# Critical oxygen pressure of a vacancy-stabilised polar oxide: limits and scaling

## Statement

A polar phase o and a nonpolar phase m have the same cation composition and exchange oxygen with an ideal O$_2$ gas at temperature $T$ and oxygen pressure $p$. The perfect polar phase lies higher in free energy by $D>0$ per formula unit. Each phase has $n$ equivalent oxygen sites per formula unit, on which neutral vacancies form independently. $E_i$ is the free energy to form one vacancy in phase $i$ while releasing ½O$_2$ at the reference pressure $p^\circ$; it excludes configurational entropy. Other phases are left out of the comparison.

With $a_i=e^{-E_i/kT}$ and $R=e^{D/(nkT)}$, the polar phase is the stable one for $p<p^*$, where

$$\frac{p^*}{p^\circ}=\left(\frac{a_o-Ra_m}{R-1}\right)^2,\qquad E_m-E_o>\frac Dn .$$

If the inequality fails, the polar phase is not stabilised at any $p>0$.

**Scaled form.** Let $\Delta=E_m-E_o$ and

$$\delta=\frac{D}{nkT},\quad \gamma=\frac{\Delta}{kT},\quad \sigma=\gamma-\delta,\quad P_i=p^\circ a_i^2 .$$

Then

$$p^*=P_o\,\Phi^2,\qquad \Phi=\frac{1-e^{-\sigma}}{e^{\delta}-1}.$$

**Limits, with leading corrections**

| Regime | $p^*/P_o$ |
|---|---|
| $D\to0$, fixed $\gamma$ | $\left(\frac{1-e^{-\gamma}}{\delta}\right)^2\left[1-\delta\coth\frac{\gamma}{2}\right]$ |
| $D\to n\Delta$, fixed $\gamma$ | $e^{-2\gamma}\left(\frac{\sigma}{1-e^{-\gamma}}\right)^2\left[1+\sigma\coth\frac{\gamma}{2}\right]$ |
| $\Delta\to D/n$, fixed $\delta$ | $\frac{\sigma^2(1-\sigma)}{(e^\delta-1)^2}$ |
| $\Delta\to\infty$, fixed $\delta$ | $\frac{1-2e^{-\sigma}}{(e^\delta-1)^2}$ |
| $kT\to0$, fixed $D,\Delta$ | $e^{-2\delta}\left[1+2e^{-\delta}-2e^{-\sigma}\right]$ |
| $kT\to\infty$, fixed $D,\Delta$ | $\left(\frac{n\Delta-D}{D}\right)^2\left[1-\gamma\right]$ |

The temperature limits concern the ratio $p^*/P_o$, with $D$ and $\Delta$ held constant. Since $n$ enters through $D/n$, large $n$ is the first row, with $p^*\propto n^2$ to leading order; as $n$ falls to $D/\Delta$, the second row applies. At fixed $\Delta$, $E_o$ enters through $P_o$ alone, so it rescales $p^*$ by $e^{-2E_o/kT}$ and has no crossover.

**Crossovers in $D$** lie at $D/n=kT\ln2$ and $D/n=\Delta-kT\ln2$. An exponential regime separates them if $\Delta>2kT\ln2$.

## Proof of the critical pressure

Removing one oxygen atom at pressure $p$ costs $E_i+\tfrac12kT\ln(p/p^\circ)$. A site is either filled, with weight 1, or vacant, with weight $a_ix$, where $x=(p/p^\circ)^{-1/2}$. Independent sites multiply their weights, so the grand potentials per formula unit differ by

$$\Omega_o-\Omega_m=D-nkT\ln\frac{1+a_ox}{1+a_mx}.$$

The polar phase is stable when this is negative:

$$1+a_ox>R(1+a_mx)\quad\Longleftrightarrow\quad x(a_o-Ra_m)>R-1 .$$

Because $R>1$, a positive solution requires $a_o>Ra_m$, which is $\Delta>D/n$. Then $x>(R-1)/(a_o-Ra_m)$, and inverting and squaring gives $p<p^*$.

## Dimensional analysis

Dividing the numerator of the result by $a_o$ gives $1-Ra_m/a_o=1-e^{\delta-\gamma}$, hence the scaled form. The five quantities $p^*,P_o,D/n,\Delta,kT$ carry two independent dimensions, pressure and energy. They form three groups: $p^*/P_o$, $\delta$ and $\gamma$.

The reference pressure drops out. Changing it from $p^\circ$ to $p'$ adds $\tfrac12kT\ln(p'/p^\circ)$ to both $E_i$, which leaves $P_i$ and $\Delta$ unchanged. At $p=P_i$ the vacant and filled weights are equal, so half the oxygen sites of phase $i$ are vacant.

## Proof of the limits

**Small $D$.** The reciprocal of $\Phi$ is regular at $\delta=0$:

$$\frac1\Phi=\frac{e^\delta-1}{1-e^{\delta-\gamma}}=\frac{\delta}{1-e^{-\gamma}}\left[1+\frac\delta2\coth\frac\gamma2+O(\delta^2)\right].$$

Raising this to the power $-2$ gives the first row.

**$D$ near its ceiling.** Replacing $\delta$ by $\gamma-\delta$ exchanges $\delta$ and $\sigma$, and

$$\Phi(\delta)\,\Phi(\gamma-\delta)=\frac{(1-e^{-\sigma})(1-e^{-\delta})}{(e^\delta-1)(e^\sigma-1)}=e^{-\gamma}.$$

Therefore

$$p^*(D)\,p^*(n\Delta-D)=P_oP_m .$$

The second row is the mirror image of the first. At the midpoint $D=n\Delta/2$ the critical pressure is $\sqrt{P_oP_m}$.

**Varying $\Delta$.** At fixed $\delta$, the dependence is the factor $(1-e^{-\sigma})^2$. It expands as $\sigma^2-\sigma^3+\dots$ for small $\sigma$ and as $1-2e^{-\sigma}+\dots$ for large $\sigma$.

**Varying $kT$.** Writing $\Phi=e^{-\delta}(1-e^{-\sigma})/(1-e^{-\delta})$ and keeping first order in each exponential gives the cold limit. For large $kT$, both $\delta$ and $\sigma$ are small, so

$$\Phi=\frac{\sigma(1-\sigma/2+\dots)}{\delta(1+\delta/2+\dots)}=\frac\sigma\delta\left(1-\frac\gamma2+\dots\right),$$

and squaring gives the last row.

## Proof of the crossovers

At fixed $P_o$ and $\gamma$, differentiation gives

$$-\frac12\frac{\partial\ln p^*}{\partial\delta}=1+N(\delta)+N(\sigma),\qquad N(z)=\frac1{e^z-1}.$$

The constant 1 belongs to exponential decay, $N(\delta)$ to the small-$D$ power law and $N(\sigma)$ to the collapse at the ceiling. Each $N$ equals the constant at argument $\ln2$, which fixes the two crossovers. Both $N$ are below 1 when $\delta$ and $\sigma$ exceed $\ln2$, which requires $\gamma>2\ln2$.

## Vacancy content at the transition

The vacant fraction is $\theta_i=a_ix/(1+a_ix)$. Inserting $a_ox=1/\Phi$ and $a_mx=e^{-\gamma}/\Phi$ gives

$$\theta_o^*=\frac{1-e^{-\delta}}{1-e^{-\gamma}},\qquad \theta_m^*=\frac{e^\delta-1}{e^\gamma-1}.$$

The polar phase is dilute at the transition when $\delta\ll1-e^{-\gamma}$. In the cold limit $\theta_o^*\to1$ and $\theta_m^*\to0$, so the premise of independent sites must then hold up to full vacancy.

## Numbers for a model Hf$_{1/2}$Zr$_{1/2}$O$_2$ anneal

The formula gives $n=2$. The anneal is at 1100 K in a reducing ambient with oxygen pressure 10⁻¹⁵ Pa; the reference pressure is 10⁵ Pa. The assumed model parameters are $E_o=$ 5 eV, $\Delta=$ 0.2 eV and $D=$ 10 meV. The following results belong to this model.

- Thermal energy: $kT=$ 94.8 meV, so $\delta=$ 0.0527, $\gamma=$ 2.11 and $\sigma=$ 2.06.
- Critical pressure: $p^*=$ 3.96 × 10⁻³⁹ Pa.
- Polar vacancy fraction at $p^*$: 5.85 %, or 0.117 vacancies per formula unit.

The ambient lies 23.4 decades above $p^*$, so this anneal does not stabilise the polar phase. Solving $p^*=p$ for $E_o$ at fixed $D$ and $\Delta$ gives the requirement

$$E_o<kT\left[\ln\Phi+\frac12\ln\frac{p^\circ}{p}\right],$$

which is 2.45 eV for this ambient. Raising $E_o$ by 0.1 eV at fixed $\Delta$ divides $p^*$ by 8.25.

Scanning $D$, with two further assumed values, passes through the three regimes:

| $D$ (meV) | $\delta$ | $\sigma$ | $p^*/P_o$, full | $p^*/P_o$, limiting form | $\theta_o^*$ |
|---|---|---|---|---|---|
| 10 | 0.0527 | 2.06 | 259 | 259 (small $D$) | 0.0585 |
| 200 | 1.05 | 1.05 | 0.121 | 0.121 (exponential) | 0.742 |
| 380 | 2.00 | 0.105 | 2.43 × 10⁻⁴ | 2.40 × 10⁻⁴ (ceiling) | 0.985 |

The limiting forms include their leading corrections. The crossovers lie at $D=$ 131 meV and 269 meV, and the ceiling is $n\Delta=$ 400 meV.

The full ratio $p^*/P_o$ is compared with the leading terms of the three limiting forms, here without their corrections, as $D$ varies at fixed $T=$ 1100 K, $\Delta=$ 0.2 eV and $n=2$. The full curve approaches the small-$D$ term at the left end and the ceiling term at the right. Between the marked crossovers it intersects the exponential at the midpoint, $D=$ 200 meV, and falls more steeply than it throughout.

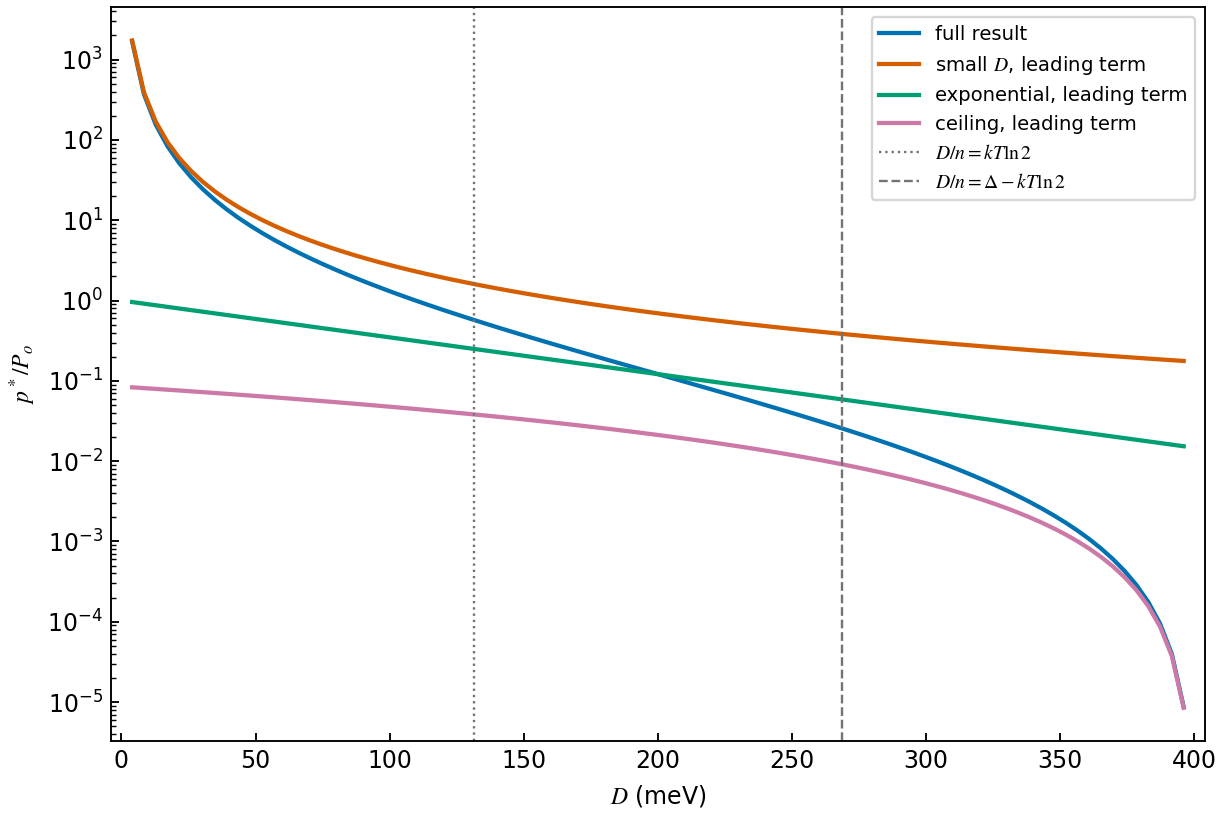

For $D=$ 10 meV with $D$ and $\Delta$ held constant, $\delta=\ln2$ at 83.7 K and $\sigma=\ln2$ at 3260 K. The anneal lies between these temperatures, in the small-$D$ regime, where to leading order

$$p^*\simeq p^\circ\left[\frac{nkT(a_o-a_m)}{D}\right]^2 .$$

Halving $D$ therefore raises the critical pressure fourfold to this order.